Residual curvature stress after constrained grain-boundary diffusion

Conventions. The film fills 0 < z < h, with z the depth below a flat free surface. The substrate below it has total plate thickness H. The grain boundaries are planes normal to x, run along y, reach from the surface to the interface and repeat with spacing d. Tension is positive. I take h ≪ d ≪ H, isotropic elasticity with the same constants in film and substrate, and plane strain in x and z for the changes that relaxation brings. The modulus is E' = E/(1 − ν²).

Before relaxation the film carries the uniform in-plane stress σ0. Atoms then diffuse from the surface into the boundaries until the normal traction on them is zero. The interface neither slides nor takes up atoms, so the inserted layer has zero width at z = h. Its width at depth z is the opening δ(z), and its area per unit length of boundary is V = ∫₀ʰ δ dz.

PROBLEM 1. What does the inserted matter do to the curvature?

Express the curvature-derived stress normal to the boundaries through V.

Solution. I use κ = κx + νκy, counted positive when the film side is concave. The plate law is M = (E'H³/12) κ, where M is the bending moment per unit width that acts on planes normal to x. A moment on planes normal to y alone leaves M, and therefore κ, unchanged. The combination κ thus isolates the stress normal to the boundaries.

The initial film force σ0h acts at the lever arm H/2, to leading order in h/H. It gives

κ_initial = 6σ0h/(E'H²).

For the openings I use Betti's reciprocal theorem with two states of the plate. State 1 has the openings δ(z) and no external load. State 2 is the unbroken plate bent by an end moment m, with the stress

σ_b(z) = (12m/H³)(H/2 − z),

which is tensile on the film side. The end moment of state 2 works through the rotation θ that one boundary causes in state 1, and this work equals the work of σ_b through the opening:

mθ = ∫₀ʰ σ_b δ dz.

One boundary occurs per length d, so the openings bend the film side convex by

θ/d = (12/(H³d)) ∫₀ʰ (H/2 − z) δ dz → (6/H²)(V/d) for h/H → 0.

The total is κ = (6/H²)(σ0h/E' − V/d). The curvature-derived stress is defined by σc = E'H²κ/(6h), hence

σc = σ0 − E'V/(hd).

What remains is V for zero traction.

PROBLEM 2. Which equation fixes the opening?

Find the stress of an opening below a free surface, and impose zero traction.

Solution. I build δ(z) from steps. One step is a layer of constant width b from the surface down to depth t, which ends in an edge dislocation. In an unbounded solid this dislocation gives σxx = E'b/[4π(z − t)] on its own plane. For the half-space I try the Airy function φ = (E'b/4π) f with

f = (z − t) ln(r₁/r₂) − 2tz(z + t)/r₂²,
r₁² = x² + (z − t)², r₂² = x² + (z + t)².

The stresses are σxx = ∂²φ/∂z², σzz = ∂²φ/∂x² and σxz = −∂²φ/∂x∂z.

Three properties make f the required function:
(a) It is biharmonic, because each term is a harmonic function or z times one.
(b) At z = 0 both f and ∂f/∂z vanish for every x, so σzz and σxz vanish on the surface.
(c) Its singularity inside the solid is that of the dislocation at depth t. The other singularity lies at z = −t, outside the solid.

On the plane x = 0, two derivatives give ∂²f/∂z² = −K(z,t) with

K(z,t) = 1/(t − z) + 1/(t + z) + 2t/(t + z)² − 4t²/(t + z)³.

A general opening is a sum of steps b = −δ'(t) dt. Zero total traction on the boundary therefore reads

σ0 + (E'/4π) ∫₀ʰ δ'(t) K(z,t) dt = 0 for 0 < z < h,

with the principal value at t = z. I scale depths by h, writing u = t/h and r = z/h, and set δ' = −(4σ0/E') g(u). Since K is homogeneous of degree −1,

∫₀¹ g(u) K(r,u) du = π for 0 < r < 1.

Define the moments G(p) = ∫₀¹ g(u) uᵖ du. Integration by parts with δ(h) = 0 gives

V = (4σ0h²/E') G(1), δ(0) = (4σ0h/E') G(0).

With C = 4G(1), the result of Problem 1 becomes σc = σ0(1 − Ch/d). The task has shrunk to one pure number.

PROBLEM 3. Turn the integral equation into an algebraic one.

Multiply by rᵖ and integrate over all r > 0.

Solution. Because of the homogeneity, ∫₀^∞ rᵖ K(r,u) dr = uᵖ k(p), where k(p) is the integral for u = 1. For −1 < Re p < 0 its four pieces are

∫ rᵖ/(1 − r) dr = π cot πp (principal value),
∫ rᵖ/(1 + r) dr = −π/sin πp,
∫ rᵖ/(1 + r)² dr = πp/sin πp,
∫ rᵖ/(1 + r)³ dr = πp(1 − p)/(2 sin πp).

With the weights 1, 1, 2 and −4 they add up to

k(p) = π(cos πp − 1 + 2p²)/sin πp = −π tan(πp/2) L(p),
L(p) = 1 − p²/sin²(πp/2).

For u = 1, K vanishes in proportion to r at small r and falls as r⁻³ at large r. The sum therefore holds in the wider strip −2 < Re p < 2.

The right-hand side is known to be π above the tip. Below the tip it is an unknown function, whose transform over r > 1 I call T(p). Then

−π tan(πp/2) L(p) G(p) = π/(1 + p) + T(p).

G is analytic for Re p > −1, because g is bounded at the surface. T is analytic for Re p < 2. One equation with two unknown functions is enough, since their half-planes of analyticity overlap.

PROBLEM 4. Solve for G(p) and obtain C.

Solution. This is a Wiener–Hopf problem. I split each factor into a part that is analytic and free of zeros to the right of the imaginary axis and a part with the same property to the left.

For the tangent I use

tan(πp/2) = Γ((1+p)/2) Γ((1−p)/2) / [Γ(p/2) Γ(1−p/2)].

On the imaginary axis L(iτ) = 1 − τ²/sinh²(πτ/2). It lies between 0 and 1, because sinh(πτ/2) > πτ/2 > τ for τ > 0, and it is even in τ. Cauchy's formula then gives L(p) = L₊(p) L₊(−p) with

ln L₊(p) = (p/π) ∫₀^∞ ln L(iτ)/(p² + τ²) dτ for Re p > 0.

Let

N(p) = L₊(p) Γ((1+p)/2)/Γ(p/2),
M(p) = L₊(−p) Γ((1−p)/2)/Γ(1−p/2).

Division by M gives −πN(p)G(p) = [π/(1+p) + T(p)]/M(p). The pole at p = −1 lies on the left, so I subtract π/[(1+p)M(−1)] from both sides:

−πNG − π/[(1+p)M(−1)] = T/M + [π/(1+p)][1/M(p) − 1/M(−1)].

The left side is analytic to the right of the axis, the right side to the left of it, and they agree in a strip around it. Together they form an entire function.

At the tip both g and the stress ahead of it have inverse-square-root singularities, so G and T fall as |p|^(−1/2). N grows as |p|^(1/2) and M falls as |p|^(−1/2). The entire function is bounded, and by Liouville's theorem it is a constant.

The point p = 0 fixes the constant. There 1/Γ(p/2) makes N vanish while G stays finite, so the constant is −π/M(−1). Therefore

G(p) = p/[(1 + p) M(−1) N(p)].

With Γ(1/2) = √π and Γ(3/2) = √π/2 I have M(−1) = 2L₊(1)/√π and N(1) = L₊(1)/√π. This yields

G(1) = π/[4L₊(1)²],

C = π/L₊(1)² = π exp{ −(2/π) ∫₀^∞ ln[1 − τ²/sinh²(πτ/2)]/(1 + τ²) dτ }.

The integral, evaluated up to τ = 20, is −0.36030. Hence L₊(1) = 0.89165 and

C = 3.952.

The limit p → 0 gives the width at the surface as well. There N(p) → (√π/2) p L₊(0), and L₊(0)² = L(0) = 1 − 4/π², so

G(0) = 1/[L₊(0) L₊(1)] = 1.454.

PROBLEM 5. Check the number in two ways.

First obtain C from an energy balance at the tip, then from a direct discretisation of the integral equation.

Solution, energy. For large p, N(p) → √(p/2), so G(p) → √(2/p)/M(−1). A tip form g → A/√(1 − u) has the transform A√(π/p) at large p. Comparison gives A = 1/[√2 L₊(1)].

Integration of δ' gives the opening near the tip,

δ → (8σ0h/E') A √(1 − u).

The standard crack-tip form at distance ρ = h(1 − u) is δ = (8K_I/E')√(ρ/2π). Equating the two,

K_I = σ0√(πh)/L₊(1).

Now consider a half-space under uniform σ0 in which the traction-free plane has depth h. The released energy per unit length is σ0V/2 = Cσ0²h²/(2E'). Its derivative with respect to h must equal Irwin's K_I²/E':

Cσ0²h/E' = πσ0²h/[E'L₊(1)²].

This returns C = π/L₊(1)². The tip strength and the area, taken from opposite ends of G(p), are consistent.

Solution, discretisation. I use the Gauss–Jacobi rule with the weight √(u/(1 − u)) and n = 60 nodes. With q = π/(2n + 1), the nodes and the collocation depths are

u_j = cos²[(j − 1/2)q], r_i = cos²(iq), i, j = 1 … n.

The unknowns m_j stand for g du at the nodes, and the equation becomes the linear system

Σ_j K(r_i,u_j) m_j = π.

Its solution gives 4Σ u_j m_j = 3.952 for C and Σ m_j = 1.455 for G(0). The first agrees with the closed form to within half a percent, the second to within one percent. This route uses neither the transform nor the factorisation, so it tests both.

PROBLEM 6. How do neighbouring boundaries change the result?

Find the first correction in λ = h/d.

Solution. At a distance x ≫ h from a step, the stress follows from ∂²f/∂z². This function is homogeneous of degree −1 in (x, z, t) and even in x, so its expansion at large x starts with x⁻² times a linear form in z and t. Since f = 0 for t = 0, the linear form contains t alone. At the surface

∂²f/∂z² = −8tx²/(x² + t²)² → −8t/x².

The leading term is thus −8t/x² at every depth in the film, and the next one is smaller by a factor of order (h/x)².

Summing over the steps b = −δ' dt and using ∫₀ʰ tδ' dt = −V, I find that one relaxed boundary produces

σxx = −2E'V/(πx²)

at its neighbours. It is compressive, so the boundaries shield each other. The neighbours sit at x = ±d, ±2d and so on. With Σ 1/n² = π²/6 and E'V = Cσ0h², they lower the stress that loads each boundary to

σ0[1 − (2πC/3)λ²].

The opening is proportional to this load. Inserting it into Problem 1 gives

σc = σ0[1 − Cλ + (2πC²/3)λ³ + …].

To first order in h/d this is the law I was after:

σc ≈ σ0(1 − 3.95 h/d).

The shielding term is positive, so it leaves more curvature stress than the linear law does.

The plot below shows σc/σ0 against h/d, from the linear law and with the shielding term; no other parameter enters. The two curves are nearly indistinguishable at small h/d and then separate slowly. At h/d = 0.1 the linear law leaves 0.60 of the initial stress, and the shielding term raises this to 0.64.

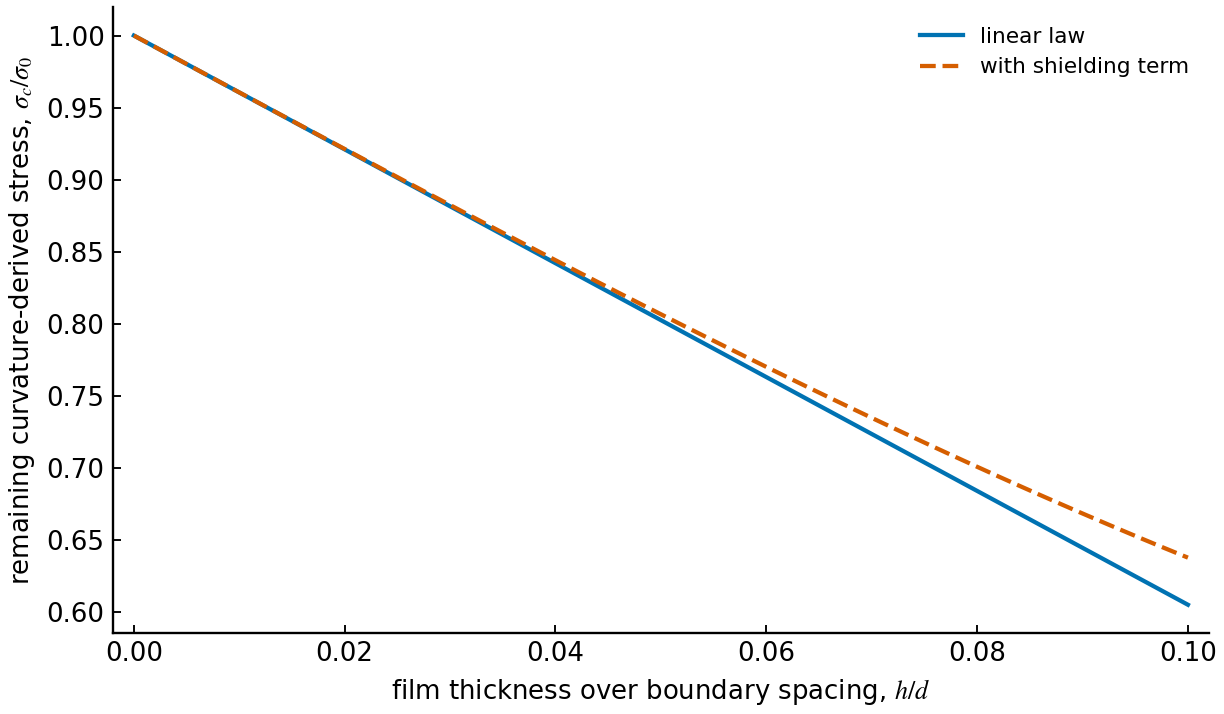

PROBLEM 7. A silver film of thickness 50 nm with grains of 1000 nm.

Find the curvature-derived stress that remains, and the width of the inserted layers.

Solution. I model the grains as strips whose parallel boundaries are spaced by the grain size. The substrate is assumed to have the elastic constants of the film, and the initial stress is an assumed σ0 = 100 MPa. The results below belong to this model.

Here λ = 0.050. The linear law gives

σc/σ0 = 1 − Cλ = 0.802.

The shielding term adds 0.0041, so that

σc/σ0 = 0.807, σc = 80.7 MPa.

The ratio contains no elastic constant. The widths need E'. For bulk silver at room temperature D. N. Blaschke lists C11 = 123.99 GPa, C12 = 93.67 GPa and C44 = 46.12 GPa. I replace the cubic crystal by the isotropic Voigt average:

B = (C11 + 2C12)/3 = 103.8 GPa,
μ = (C11 − C12 + 3C44)/5 = 33.74 GPa,
ν = (3B − 2μ)/(6B + 2μ) = 0.353,
E' = 2μ/(1 − ν) = 104 GPa.

Without the shielding correction, the inserted area per unit length of boundary is

V = Cσ0h²/E' = 9.47 nm².

This is a mean width V/h = 0.19 nm. At the surface the width is

δ(0) = 4G(0)σ0h/E' = 0.28 nm,

and it closes to zero at the interface.

As a closing check I return to Problem 1 with these dimensional values: σ0 − E'V/(hd) = 80.2 MPa, which is σ0 times the linear ratio. The modulus cancels, as it must.

The boundaries carry no normal traction at all, yet about four fifths of the initial stress still appears in the curvature. The substrate holds each inserted layer closed at its foot, and the layer unloads the film over a lateral distance set by h. For the spacing d ≫ h most of the film between two boundaries stays loaded. In this model a curvature reading of 80.7 MPa is therefore the end point of complete boundary relaxation, with no further diffusion left to drive.